# Appendix: Detailed balance in the variational principle for solute transport

## Setting and conventions

The variational principle for Onsager coefficients rests on detailed balance. This appendix locates that assumption, derives the leading correction when an electric current breaks it, and evaluates the correction for a solute in a model hexagonal close-packed (hcp) wiring metal.

One solute moves in a volume $V$ at temperature $T$. The configurations $x$ are counted modulo lattice translations, are finite in number and are all connected by jumps. $W(x,x')$ is the rate of the jump $x\to x'$, and $P(x)$ is the stationary probability. The solute displacement along axis $a$ in that jump is $d(x,x')=-d(x',x)$. Sums over $x,x'$ run over ordered pairs, so each jump and its reverse are both counted.

For a state function $y$ define

$$g_y(x,x')=d(x,x')+y(x')-y(x),\qquad \Phi(y)=\frac12\sum_{x,x'}P(x)W(x,x')\,g_y(x,x')^2 .$$

Let $X(t)$ be the solute displacement, $v$ its mean velocity, and $D=\lim_{t\to\infty}\mathrm{Var}\,X(t)/2t$. At equilibrium the Einstein relation gives $L_{aa}=D/(Vk_BT)$. The principle then reads

$$L_{aa}=\frac{1}{Vk_BT}\min_y\Phi(y).$$

## Where detailed balance enters

The first step needs no detailed balance. Let $y$ solve

$$\sum_{x'}W(x,x')\,g_y(x,x')=v\quad\text{for every }x. \tag{1}$$

The quantity $X(t)-vt+y(x_t)-y(x_0)$ then has zero mean increment from every configuration. Its increments over separate time intervals are uncorrelated, and its variance grows at the rate $\sum PWg_y^2$. Since $y$ is bounded, it does not alter the long-time rate, and therefore

$$D=\Phi(y)\quad\text{for the solution of (1)}. \tag{2}$$

The second step asks whether this $y$ also minimises $\Phi$. Split the probability flux of each jump into symmetric and antisymmetric parts:

$$P(x)W(x,x')=c(x,x')+\tfrac12 j(x,x'),$$

with $c(x,x')=c(x',x)$ and $j(x,x')=-j(x',x)$. Because $g_y^2$ is symmetric, only $c$ contributes to $\Phi$. Setting the variation of $\Phi$ to zero gives, for the minimiser $y_*$,

$$\sum_{x'}c(x,x')\,g_{y_*}(x,x')=0\quad\text{for every }x. \tag{3}$$

Detailed balance means $j=0$. Then $c=PW$, the velocity vanishes because $d$ is antisymmetric, and (1) and (3) coincide. With the bias $b(x)=\sum_{x'}W(x,x')d(x,x')$ and the generator $(\mathcal W y)(x)=\sum_{x'}W(x,x')[y(x')-y(x)]$, both read $\mathcal W y=-b$. The solution is $y=Gb$, where the Green's function $G$ is the inverse of $-\mathcal W$ on functions of zero mean under $P$. In the variational formula for $D$, detailed balance thus identifies the solution of the transport problem with the minimiser.

## The correction without detailed balance

Write $\delta=y-y_*$, where $y$ solves (1). Multiplying (1) by $P(x)$ and subtracting (3) gives

$$\sum_{x'}c(x,x')[\delta(x')-\delta(x)]=P(x)v-\frac12\sum_{x'}j(x,x')\,g_y(x,x'). \tag{4}$$

The right side is of first order in the driving force, and so is $\delta$. Expanding $\Phi$ about $y_*$ removes the linear term by (3), leaving

$$D-\Phi(y_*)=\frac12\sum_{x,x'}c(x,x')[\delta(x')-\delta(x)]^2\ \ge 0 . \tag{5}$$

Here $D$ and $\Phi(y_*)$ belong to the same driven state, with the same $P$ and $W$. The minimum has become a lower bound on $D$, and the gap is of second order in the force.

For a trial function $y+\eta$ the same expansion yields

$$\Phi(y+\eta)=D+\sum_{x,x'}c\,[\delta(x')-\delta(x)][\eta(x')-\eta(x)]+\frac12\sum_{x,x'}c\,[\eta(x')-\eta(x)]^2 .$$

The error now has a part linear in $\eta$, with a coefficient of first order in the force. A trial value can fall below $D$, but by no more than the gap (5).

## A bound vacancy–solute pair in an hcp line

Consider a model hcp line whose $c$ axis lies along the current, and take $a$ along that axis. The vacancy stays on the twelve nearest-neighbour sites of the solute: three above (U), six in the basal plane (B) and three below (D). Rates depend on the class of site and on the height change. Each U or D site touches two B sites, and each B site touches one U and one D site. The transport problem along $c$ therefore reduces to the three classes.

Let $h$ be half the lattice parameter $c$. Without current, exchange of solute and vacancy takes U to D with $d=+h$ at rate $w$. Host jumps take U to B, or D to B, at total rate $u$ with $d=0$. Let $p$ be the equilibrium probability of U, equal to that of D. If a basal site is lower in energy than a non-basal one by $\varepsilon$, then

$$p=\frac{1}{2(1+\chi)},\qquad \chi=e^{\varepsilon/k_BT}.$$

The three classes form a ring U→D→B→U, with conductances $c_1=pw$ and $c_2=c_3=pu$ at zero force. Around the ring the values of $g_y$ add up to $h$ for any $y$. Minimising $\Phi=\sum_e c_eg_e^2$ under that constraint gives

$$g_e=h\theta_e,\qquad \theta_e=\frac{1}{c_e\mathcal R},\qquad \mathcal R=\sum_e\frac1{c_e},\qquad D_0=\frac{h^2}{\mathcal R}=\frac{p\,h^2wu}{u+2w}.$$

The share of the exchange edge is $\theta\equiv\theta_1=u/(u+2w)$, and the other two edges have $(1-\theta)/2$ each.

### Driving force

Let the current exert forces $F_s$ on the solute and $F_h$ on a jumping host atom, both along $+c$. The ratio of each forward rate to its reverse acquires the factor $\exp(\text{work}/k_BT)$. Exchange from U to D moves the solute by $+h$. The return through B moves two host atoms by $-h$ each. The loop affinity, which is the logarithm of the product of forward-to-reverse rate ratios, is

$$A=\frac{(F_s-2F_h)h}{k_BT}.$$

Detailed balance requires $A=0$. For nonzero $A$ a stationary probability current $J$ circulates. To first order each edge has $\ln(PW/P'W')=J/c_e$, where primes denote the reverse jump. The logarithms sum to $A$, so $J=A/\mathcal R$, and the solute velocity is $v=Jh$.

### Solution of the ring

Write $c_e[\delta(x')-\delta(x)]=Jh\,\psi_e$ along the ring. At the state $n$ between edges $e-1$ and $e$, equation (4) becomes, to leading order,

$$\psi_e-\psi_{e-1}=P_n-\tfrac12(\theta_e+\theta_{e-1}).$$

Since $\delta$ is single-valued, $\sum_e\theta_e\psi_e=0$. With $m=p-(1+\theta)/4$, the steps at D, B and U are $m$, $-2m$ and $m$. The solution is $\psi_1=0$, $\psi_2=m$, $\psi_3=-m$. Equation (5) then gives

$$\boxed{\frac{D-\Phi(y_*)}{D_0}=A^2\sum_e\theta_e\psi_e^2=A^2(1-\theta)\left(p-\frac{1+\theta}{4}\right)^2} \tag{6}$$

to second order in the force.

A bound independent of the rates follows. Because $0<p<1/2$, the magnitude of $m$ is below $(1+\theta)/4$. The product $(1-\theta)(1+\theta)^2/16$ is largest where its derivative vanishes, at $1+\theta=2(1-\theta)$. Its value there is $\kappa=$ 0.0741. Hence the leading relative correction is less than $\kappa A^2$ for every choice of $w$, $u$ and $\varepsilon$ in this model.

## Size of the correction

Take a line at 400 K with an assumed field of magnitude $E=$ 1000 V/m. The forces are written $F_s=Z_seE$ and $F_h=Z_heE$, with the positive direction along the electron flow and assumed wind valences $Z_s=$ 20 and $Z_h=$ 4. The step $h=$ 0.2 nm, the energy difference $\varepsilon=$ 20 meV and the rate ratio $w/u=$ 2 are also assumed. All results below belong to this model.

| Quantity | Value |
|---|---|
| Loop affinity $A$ | 6.96 × 10⁻⁵ |
| Probability $p$ | 0.179 |
| Exchange share $\theta$ | 0.200 |
| Relative correction, equation (6) | 5.64 × 10⁻¹¹ |
| Rate-independent bound $\kappa A^2$ | 3.59 × 10⁻¹⁰ |

For comparison, the truncated trial $y=0$ at zero force gives $\Phi(0)=pwh^2$, which exceeds $D_0$ by the relative amount $2w/u=$ 4.00. This truncation error is larger than the correction for broken detailed balance by a factor of 7.1 × 10¹⁰. In the model line, neglecting correlation therefore matters far more than neglecting the circulating current.

The bound also gives a field scale. Requiring $\kappa A^2$ to stay below a relative tolerance $\tau$ leads to

$$E<\frac{k_BT}{|Z_s-2Z_h|\,e\,h}\sqrt{\frac{\tau}{\kappa}} .$$

For $\tau=$ 1 percent the right side is 5.28 × 10⁶ V/m. Below this field the leading correction is under the tolerance for any rates and site energies of the bound-pair model.

Equation (6) can be compared with a direct solution at finite force. Let half of the work enter each forward rate and half, with opposite sign, its reverse, and keep the ratio $F_s/F_h$ of the line. At $A=$ 0.01, the dispersion coefficient obtained from the three-state master equation exceeds $\Phi(y_*)$ by a relative 1.16 × 10⁻⁶, while (6) gives 1.16 × 10⁻⁶.

The comparison of equation (6) with the direct solution is extended to larger loop affinities in the figure, which shows $[D-\Phi(y_*)]/D_0$ against $A$, with $D_0$ taken at zero force and with $T=$ 400 K, $w/u=$ 2, $\varepsilon=$ 20 meV and the ratio $F_s/F_h$ held fixed. The two results run together at small $A$, well below the bound $\kappa A^2$. At the largest affinities shown, the direct solution turns over and falls far below the quadratic law, which marks the end of the second-order regime.

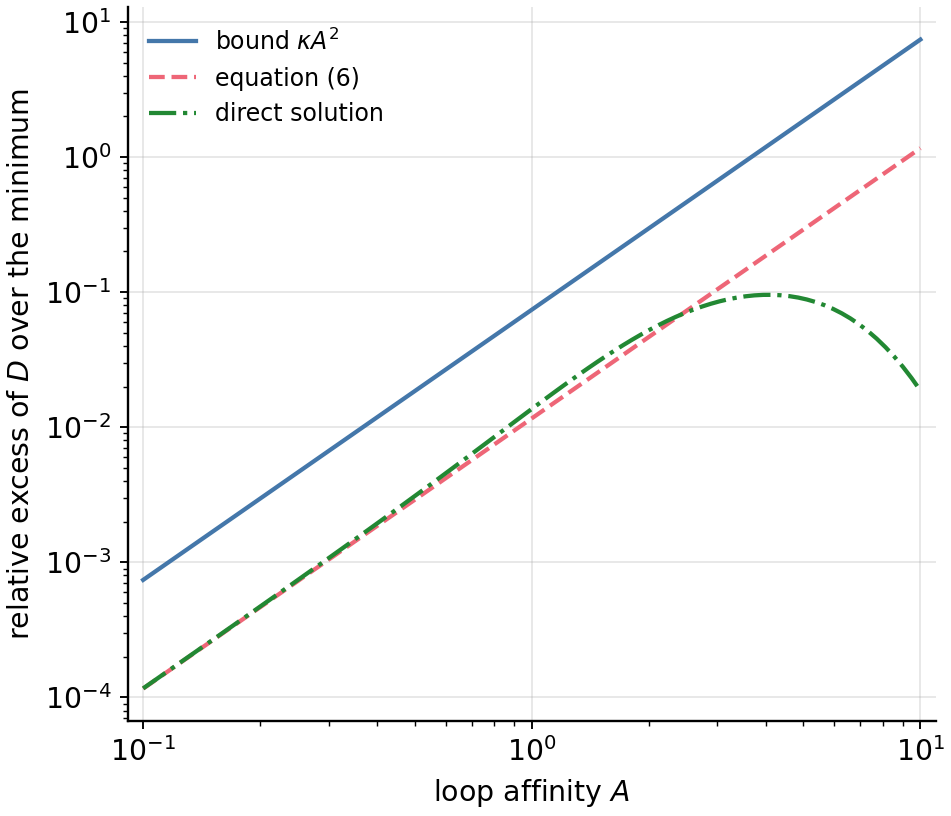

The premises of the estimate are a bound pair, thermally activated rates biased by the work of a uniform force, and second order in that force. Under them the variational value of $D$ in the driven line is low by the amount (6), and a truncated trial remains an upper bound once that amount is added to it.